## Which way does the slow photoconductance decay move?

**Question.** A flash creates excess holes in a model layer of n-type silicon containing hole traps. How does the slow decay time respond if one changes the flash strength, the trap density, the recombination time or the temperature, one at a time?

**Lecturer:** First the premises. The excess is uniform, injection is low and the traps stay unsaturated. Free holes $p$ recombine with time $\tau$ and are trapped with time $t_1$. Trapped holes $p_t$ leave by release to the valence band, with time $t_2$:

$$\dot p=-\frac{p}{\tau}-\frac{p}{t_1}+\frac{p_t}{t_2},\qquad \dot p_t=\frac{p}{t_1}-\frac{p_t}{t_2}.$$

**Student:** But you measure conductance, not holes.

**Lecturer:** Neutrality gives $p+p_t$ excess electrons. With constant mobilities, the excess conductivity is $q[\mu_n(p+p_t)+\mu_p p]$, a linear combination of $p$ and $p_t$. It therefore has the same decay times. Insert $p,p_t\propto e^{-t/T}$ and eliminate the amplitudes:

$$\left(\frac1\tau+\frac1{t_1}-\frac1T\right)\left(\frac1{t_2}-\frac1T\right)=\frac1{t_1t_2}.$$

Multiplying by $\tau t_2T^2$ and collecting terms gives

$$T^2-S\,T+\tau t_2=0,\qquad S=\tau+t_2\left(1+\frac{\tau}{t_1}\right).$$

The two roots, $T_s>T_f$, satisfy $T_s+T_f=S$ and $T_sT_f=\tau t_2$. They are real and distinct because $S>\tau+t_2\ge2\sqrt{\tau t_2}$.

**Student:** So $S$ is the slow time plus something. How much?

**Lecturer:** Divide the sum by $T_s$: $S/T_s=1+T_f/T_s$. The relative excess of $S$ over the slow time is $T_f/T_s$, which is small when the times are well separated.

Take assumed times $\tau=20$ µs, $t_1=5$ µs and $t_2=400$ µs. Then $S=2.020$ ms and $T_s=2.016$ ms.

**Student:** That can't be right. The slow time is longer than all three times you put in!

**Lecturer:** Follow a hole that starts in a trap. It waits $t_2$ on average for its first release. Before recombining, it spends a mean total time $\tau$ free, and during that time it is retrapped $\tau/t_1$ times on average. Each retrapping costs another $t_2$. The mean time to recombination is

$$t_2+\tau+\frac{\tau}{t_1}t_2=S.$$

Here the mean number of retrappings is 4.0. Now predict the responses before calculating.

### Reasoning first

**Student:** Double the flash. More holes, longer decay.

**Lecturer:** The equations are linear. If doubling the flash doubles both initial populations, and the premises still hold, both amplitudes double. The times do not change.

**Student:** Then double the trap density. More traps remove free holes faster, so the decay must shorten.

**Lecturer:** The trapping rate is proportional to the density of unsaturated traps, so $t_1$ halves. Retrappings double, and

$$\Delta S=+\frac{\tau t_2}{t_1}.$$

The product $T_sT_f=\tau t_2$ stays fixed while the sum grows, so the roots move apart. Your faster removal appears in $T_f$, which shortens; $T_s$ lengthens.

**Student:** Fine. Halve $\tau$, and the slow time halves.

**Lecturer:** The sign is right, but the size is not. Free time and retrappings halve, but the first release still costs $t_2$:

$$S'=\frac S2+\frac{t_2}{2},\qquad \Delta S=-\frac{\tau}{2}\left(1+\frac{t_2}{t_1}\right).$$

**Student:** And heating from 300 K to 320 K?

**Lecturer:** Let the model have $t_2\propto e^{E/k_BT_L}$, where $T_L$ is the lattice temperature, with a constant prefactor and an assumed release energy $E=0.4$ eV. Hold $\tau$ and $t_1$ fixed. Then $t_2$ is multiplied by

$$f=\exp\left[\frac{E}{k_B}\left(\frac1{T_b}-\frac1{T_a}\right)\right]=0.380,$$

where $T_a$ and $T_b$ are the initial and final lattice temperatures. Every stay in a trap shortens, while the free time does not:

$$\Delta S=-(1-f)(S-\tau).$$

### Then calculation

**Student:** I want the slow time itself, not just the sum.

**Lecturer:** Then solve the quadratic for each case:

$$T_s=\frac{S+\sqrt{S^2-4\tau t_2}}2,\qquad T_f=\frac{\tau t_2}{T_s}.$$

Each change below starts from the original model.

| Change | Predicted $\Delta S$ (ms) | Calculated $\Delta T_s$ (ms) | New $T_s$ (ms) | New $T_f$ (µs) |
|---|---:|---:|---:|---:|
| Flash doubled | 0 | 0 | 2.016 | 3.97 |
| Trap density doubled | 1.600 | 1.602 | 3.618 | 2.21 |
| $\tau$ halved | -0.810 | -0.809 | 1.207 | 3.31 |
| Heated to 320 K | -1.240 | -1.240 | 0.776 | 3.92 |

**Student:** The two difference columns don't quite match.

**Lecturer:** They differ by the change in $T_f$, since $\Delta S=\Delta T_s+\Delta T_f$. In every row $T_f/T_s$ is below 1%, so the sum follows the slow time closely.

**Student:** So a longer slow decay needn't mean a longer recombination time.

**Lecturer:** The second row proves it: $\tau$ is unchanged, yet $T_s$ grows by a factor of 1.79. The extra time is spent in traps.

At the same $\tau$, doubling the trap density gives a longer slow time than the original model, and heating to 320 K gives a shorter one. The plot shows $T_s$ against $\tau$, with $t_1=5$ µs and $t_2=400$ µs in the original model; doubling the traps changes only $t_1$, to 2.5 µs, and heating changes only $t_2$, to 152 µs. Each curve rises with $\tau$, but one and the same $T_s$ belongs to a different $\tau$ on each, so the slow decay alone does not give the recombination time.

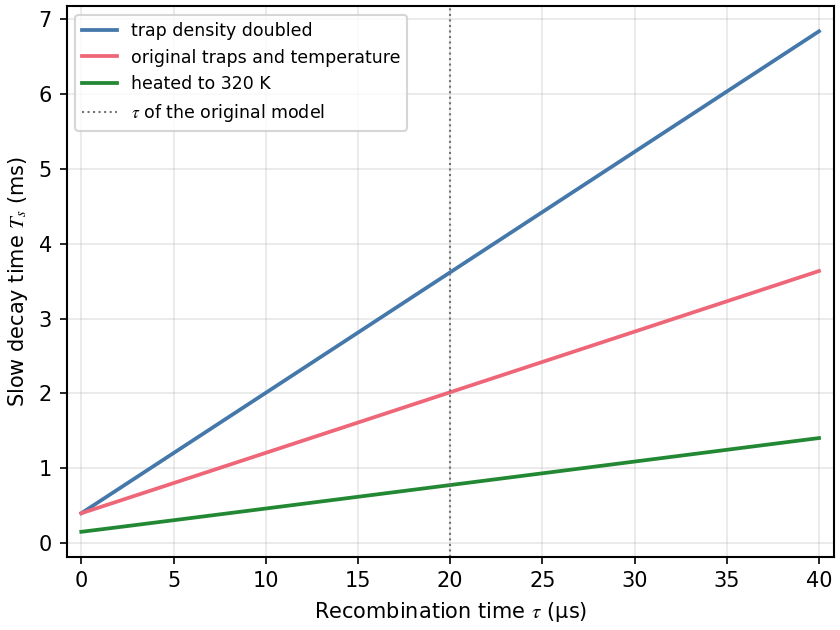

